# Grain growth puts my plated nickel film in tension: where does the factor 3 go?

**Question.** I have a nanocrystalline nickel film, electroplated on a thick, rigid substrate. An anneal coarsens its grains from 15 nm to 100 nm. Grain boundaries take up extra volume, the anneal removes boundary area, and the film wants to shrink while the substrate holds it. For cubic grains I was given

$$\Delta\sigma = M\,\delta_v\left(\frac{1}{d_0}-\frac{1}{d_1}\right),$$

with $\delta_v$ the excess volume per unit boundary area. But cubes of side $d$ have boundary area $3/d$ per unit volume, so I expected a factor 3. Which modulus is $M$, and can the formula be derived in two independent ways?

---

## Answer

The formula is right as it stands, with $M$ the biaxial modulus,

$$M=\frac{E}{1-\nu},$$

where $E$ is Young's modulus and $\nu$ is Poisson's ratio. The 3 belongs to the loss of volume. Isotropic densification shares that loss equally among three directions, so each length loses one third of it.

The first derivation below balances volumes and uses Hooke's law. The second counts boundaries along a line and uses elastic energy. Neither takes a result from the other.

### Conventions

- Tension is positive. The film lies in the $xy$ plane, and $z$ is its normal.
- $\delta_v$ has the dimension of a length: volume divided by area. It is the volume of a bicrystal minus the volume of the same atoms in perfect crystal, per unit area of boundary.
- $d$ is the side of a grain, measured as stress-free crystal without the boundary excess.
- $\Delta\sigma$ is the final in-plane stress minus the initial one, both taken at room temperature. The thermal mismatch between film and substrate is then the same in both states and cancels from the difference.

I use the abbreviation

$$\eta=\delta_v\left(\frac1{d_0}-\frac1{d_1}\right),$$

which is a pure number. It is positive for growth, since $d_1>d_0$. The claim to be proved is $\Delta\sigma=M\eta$.

## Derivation 1: volume balance and Hooke's law

The method is to release the film from its substrate in thought, let it densify, and then stretch it back to its old lateral size.

**Step 1: boundary area.** Let the film contain a crystal volume $V_c$, divided into $V_c/d^3$ cubes. Each cube has six faces of area $d^2$, so the faces add up to $6V_c/d$. An inner face is counted twice in this sum, once for each neighbour. A face on the outer surface is counted once. With $A$ for the boundary area and $S$ for the outer surface,

$$A=\frac12\left(\frac{6V_c}{d}-S\right)=\frac{3V_c}{d}-\frac S2 .$$

The crystal block has the same outer dimensions before and after growth, so $S$ drops out of the difference:

$$A_0-A_1=3V_c\left(\frac1{d_0}-\frac1{d_1}\right).$$

**Step 2: volume lost.** The stress-free film has the volume $V=V_c+\delta_vA$. The number of atoms is fixed, and I assume that the excess volume of a vanished boundary does not stay behind as vacancies or pores. Then $V_c$ is the same in both states and

$$V_0-V_1=\delta_v(A_0-A_1)=3V_c\,\eta .$$

Here is the 3 that you expected. To first order in $\delta_v$ the relative change of volume is $-3\eta$.

**Step 3: length lost.** Let the released film densify isotropically, so that every length changes by the same factor $1+e$. Then

$$(1+e)^3=\frac{V_1}{V_0}=1-3\eta+\dots,\qquad e=-\eta$$

to first order. The factor 3 has cancelled against the three directions of space.

**Step 4: stretch back.** The substrate has not changed its size. The released film must therefore be stretched by the elastic strain $+\eta$ along both $x$ and $y$ before it fits again. Let the added stresses be $\sigma_x=\sigma_y=\Delta\sigma$. The top face is free, hence $\sigma_z=0$. Hooke's law for an isotropic solid gives

$$\eta=\frac{\sigma_x-\nu(\sigma_y+\sigma_z)}{E}=\frac{1-\nu}{E}\,\Delta\sigma .$$

Solving for the stress,

$$\boxed{\Delta\sigma=\frac{E}{1-\nu}\,\eta=M\,\delta_v\left(\frac1{d_0}-\frac1{d_1}\right)}$$

An initial stress in the film does not alter this. Linear elasticity allows superposition, and the calculation concerns the added stress.

## Derivation 2: counting boundaries and elastic energy

Now the film stays on its substrate throughout. No volume is computed, and no released film is needed.

**Step 1: what fills a clamped line.** Draw a straight line along $x$ through a row of $N$ grains. Its length $L$ is held fixed by the substrate. The line contains crystal whose stress-free length is $\ell$, now strained elastically by $\varepsilon$. It also crosses $N-1$ boundaries at right angles.

I assume that the excess volume of a boundary appears as an opening normal to its plane. An area $a$ of boundary holds the excess volume $\delta_va$, so the opening is $\delta_v$. Boundaries parallel to the line add nothing to its length. Hence

$$L=\ell(1+\varepsilon)+(N-1)\,\delta_v .$$

**Step 2: let the grains grow.** A migrating boundary hands crystal from one grain to its neighbour. I assume that no matter is moved from one direction of the film to another in the process, so $\ell$ is conserved along the line. Write the equation of step 1 for the initial and the final state and subtract:

$$0=\ell(\varepsilon_1-\varepsilon_0)-(N_0-N_1)\,\delta_v .$$

Since $N=\ell/d$, this becomes

$$\varepsilon_1-\varepsilon_0=\frac{(N_0-N_1)\,\delta_v}{\ell}=\delta_v\left(\frac1{d_0}-\frac1{d_1}\right)=\eta .$$

The remaining crystal must stretch to fill the gaps that the lost boundaries leave. The same count holds along $y$. No factor 3 enters at any point, because a line along $x$ meets one of the three families of cube faces.

**Step 3: elastic energy of the crystal.** With Lamé's constants $\lambda$ and $\mu$, an isotropic solid strained by $\varepsilon$ along $x$ and $y$ and by $\varepsilon_z$ along $z$ stores the energy per unit volume

$$u=\frac{\lambda}{2}(2\varepsilon+\varepsilon_z)^2+\mu\,(2\varepsilon^2+\varepsilon_z^2).$$

The free top face lets $\varepsilon_z$ adjust until $u$ is least:

$$\frac{\partial u}{\partial\varepsilon_z}=\lambda(2\varepsilon+\varepsilon_z)+2\mu\varepsilon_z=0,\qquad \varepsilon_z=-\frac{2\lambda}{\lambda+2\mu}\,\varepsilon .$$

The second derivative is $\lambda+2\mu$, which is positive for a stable solid, so this is the minimum. Put it back into $u$. The two terms are

$$\frac\lambda2\left(\frac{4\mu\varepsilon}{\lambda+2\mu}\right)^2\quad\text{and}\quad \mu\left(2+\frac{4\lambda^2}{(\lambda+2\mu)^2}\right)\varepsilon^2 .$$

Over the common denominator $(\lambda+2\mu)^2$ their sum has the numerator

$$\mu\left(8\lambda\mu+2(\lambda+2\mu)^2+4\lambda^2\right)\varepsilon^2=2\mu(3\lambda+2\mu)(\lambda+2\mu)\,\varepsilon^2 .$$

One factor $\lambda+2\mu$ cancels, and

$$u_{\min}=M\varepsilon^2,\qquad M=\frac{2\mu(3\lambda+2\mu)}{\lambda+2\mu}.$$

**Step 4: stress from work.** Increase $\varepsilon$ by $\mathrm d\varepsilon$ in both in-plane directions. The in-plane stress does the work $2\sigma\,\mathrm d\varepsilon$ per unit volume of crystal, and the free face does none. The boundaries are taken as rigid: their opening and their stored energy do not depend on the strain. All the work therefore goes into $u_{\min}$:

$$2\sigma=\frac{\mathrm du_{\min}}{\mathrm d\varepsilon}=2\varepsilon M,\qquad \sigma=M\varepsilon .$$

Taking the difference of the two states,

$$\boxed{\Delta\sigma=M(\varepsilon_1-\varepsilon_0)=M\,\delta_v\left(\frac1{d_0}-\frac1{d_1}\right)}$$

**The two moduli are the same.** The isotropic relations are

$$E=\frac{\mu(3\lambda+2\mu)}{\lambda+\mu},\qquad 1-\nu=\frac{\lambda+2\mu}{2(\lambda+\mu)}.$$

Their quotient is $2\mu(3\lambda+2\mu)/(\lambda+2\mu)$, so the $M$ of the energy route is the $E/(1-\nu)$ of the first route.

## Numbers for your film

**Modulus.** The compiled room-temperature values for nickel listed by D. N. Blaschke are $C_{11}$ = 248.1 GPa, $C_{12}$ = 154.9 GPa and $C_{44}$ = 124.2 GPa. I take the grains to have these bulk values and random orientations. For a cubic crystal the bulk modulus is

$$B=\frac{C_{11}+2C_{12}}{3},$$

which is 186 GPa here. The shear modulus of the aggregate lies between the Reuss and Voigt bounds,

$$G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},\qquad G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},$$

which are 74.5 GPa and 93.2 GPa. I choose their arithmetic mean, Hill's average, $G$ = 83.9 GPa. With $\mu=G$ and $\lambda=B-2G/3$ the biaxial modulus and Poisson's ratio become

$$M=\frac{18BG}{3B+4G},\qquad \nu=\frac{3B-2G}{2(3B+G)} .$$

The results are $M$ = 314 GPa and $\nu$ = 0.304. At fixed $B$, $M$ rises with $G$: dividing its numerator and denominator by $G$ leaves $G$ in a single term of the denominator, which falls as $G$ rises. The two bounds on $G$ thus put $M$ between 291 GPa and 335 GPa.

**Excess volume.** I use an assumed value, $\delta_v$ = 0.03 nm. The stresses below are therefore those of a model film with nickel's elastic constants.

**Strain.** The formula gives $\eta$ = 0.170 %. The boundary count makes this concrete. Take a line with 3000 nm of crystal. It holds 200 grains before the anneal and 30 after it, so 170 boundaries disappear. Together they gave up 5.10 nm of length, which the crystal must now supply by stretching.

**Stress.** The rise is

$$\Delta\sigma=M\eta,$$

or 534 MPa, in tension. With the two bounds on $M$ it lies between 496 MPa and 570 MPa. The result is proportional to $\delta_v$: for this growth step it amounts to 17.8 GPa per nanometre of excess volume per area. A different value of $\delta_v$ can be inserted directly.

**The first-order step.** Derivation 1 dropped higher powers of $\delta_v$. Without that step, and with the outer-surface term $S$ set to zero, the stretch that restores the lateral size is

$$\left(\frac{1+3\delta_v/d_0}{1+3\delta_v/d_1}\right)^{1/3}-1 ,$$

which is 0.1696 % for the model film. The first-order strain $\eta$ exceeds it by 0.26 % of its value.

## When during growth does the stress appear?

Hold $d_0$ fixed and let the current grain size $d$ increase. Differentiating the result gives

$$\frac{\mathrm d\sigma}{\mathrm dd}=\frac{M\delta_v}{d^2}.$$

The rise per nanometre of growth falls as the inverse square of the grain size. For unlimited growth the total tends to $M\delta_v/d_0$, which is 628 MPa in the model. The fraction of this limit reached at size $d$ is $1-d_0/d$. Half of it is reached when the grain size has doubled.

The fall of $\mathrm d\sigma/\mathrm dd$ as the inverse square of the grain size appears below as the flattening of the stress rise, plotted against $d$ for fixed $d_0$ = 15 nm, $\delta_v$ = 0.03 nm and $M$ = 314 GPa. The curve climbs steeply at first, crosses half of the limit at $d=2d_0$, and then approaches the limit ever more slowly.

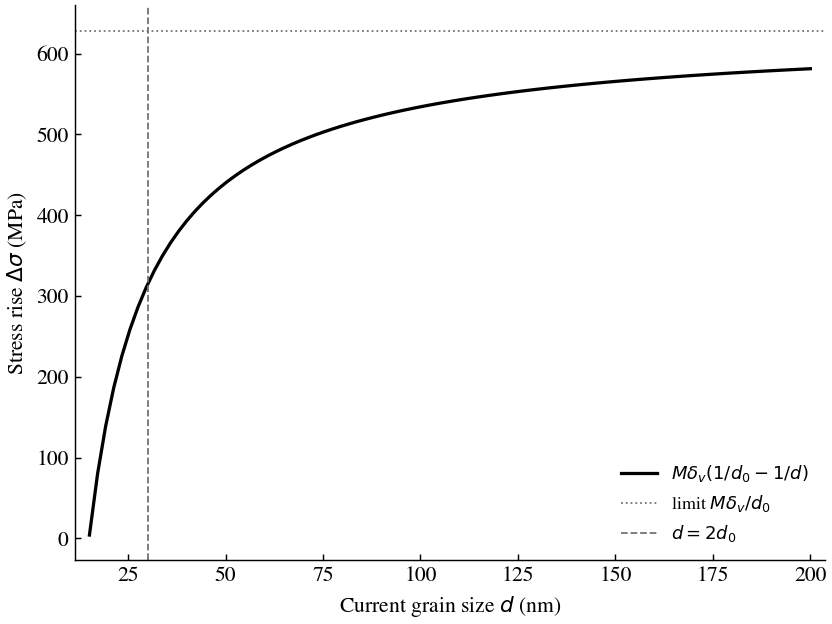

| Grain size reached (nm) | Stress rise (MPa) | Fraction of limit |
|---|---|---|
| 20 | 157 | 0.250 |
| 30 | 314 | 0.500 |
| 50 | 440 | 0.700 |
| 100 | 534 | 0.850 |

The initial grain size thus sets the scale of the stress.

## Why M and not the bulk modulus?

Suppose the film were held along $z$ as well. The crystal would then have to make up the full volume strain $3\eta$, and the stress would be hydrostatic, $3B\eta$. That is 948 MPa for the model film. The free top face removes the stress along $z$ and lets the film become thinner. Since $3B=E/(1-2\nu)$,

$$\frac{M}{3B}=\frac{1-2\nu}{1-\nu},$$

which is less than 1 for positive $\nu$. Here it equals 0.563.

The thinning provides a check on the bookkeeping. Along $z$ the cubic stack loses $\eta$ through its vanished boundaries, and the Poisson contraction of the stretched crystal adds $2\nu\eta/(1-\nu)$. The thickness strain is therefore

$$-\eta-\frac{2\nu}{1-\nu}\eta=-\frac{1+\nu}{1-\nu}\,\eta .$$

The lateral size is fixed, so this must equal the total volume strain. That strain is the densification $-3\eta$ plus the elastic dilation $2\Delta\sigma/(3B)$:

$$-3\eta+\frac{2\eta M}{3B}=-3\eta+\frac{2(1-2\nu)}{1-\nu}\eta=-\frac{1+\nu}{1-\nu}\,\eta .$$

The two agree. A film 300 nm thick becomes thinner by 0.956 nm in the model.

## What each route assumes

**Both routes** use these premises:

- The grains are equal cubes, stacked with their faces parallel to the film's axes, before and after growth.
- $\delta_v$ is the same for all boundaries and does not change with grain size or stress. Edges and corners of the grains carry no excess volume of their own.
- The excess volume of a lost boundary disappears from the film and does not remain as vacancies or pores.
- The substrate fixes the lateral size, and the top face carries no normal stress.
- The film responds as a linear, isotropic elastic solid. No plastic flow, creep, cracking or delamination relieves the stress.

**Derivation 1** assumes in addition that densification is isotropic. It needs the total boundary area, but not the direction in which any single boundary opens. It also keeps the first order in $\delta_v$.

**Derivation 2** assumes instead that each boundary opens along its normal and that crystal length is conserved separately along $x$ and $y$. It needs the number of boundaries crossed by an in-plane line, but not the total area. Its strain, referred to the stress-free crystal length, follows without an expansion in $\delta_v$. It further takes the boundaries as rigid and the crystal strain as uniform.

**A case that separates them.** Replace the cubes by square columns that run through the whole thickness, and let their width grow from $d_0$ to $d_1$. Each column has four side faces, each shared by two columns, so the boundary area per unit crystal volume is $2/d$. Both routes then lose the relative volume $2\eta$, but they distribute it differently:

- Isotropic densification assigns $2\eta/3$ to each of the three directions. The stress rise is $\tfrac23M\eta$, or 356 MPa.
- Normal opening assigns $\eta$ to $x$, $\eta$ to $y$ and nothing to $z$. The stress rise is $M\eta$, or 534 MPa.

For cubes the three families of faces have equal area, so normal opening is itself isotropic. The additional premises of the two routes then give the same in-plane strain, and both lead to

$$\Delta\sigma=\frac{E}{1-\nu}\,\delta_v\left(\frac1{d_0}-\frac1{d_1}\right).$$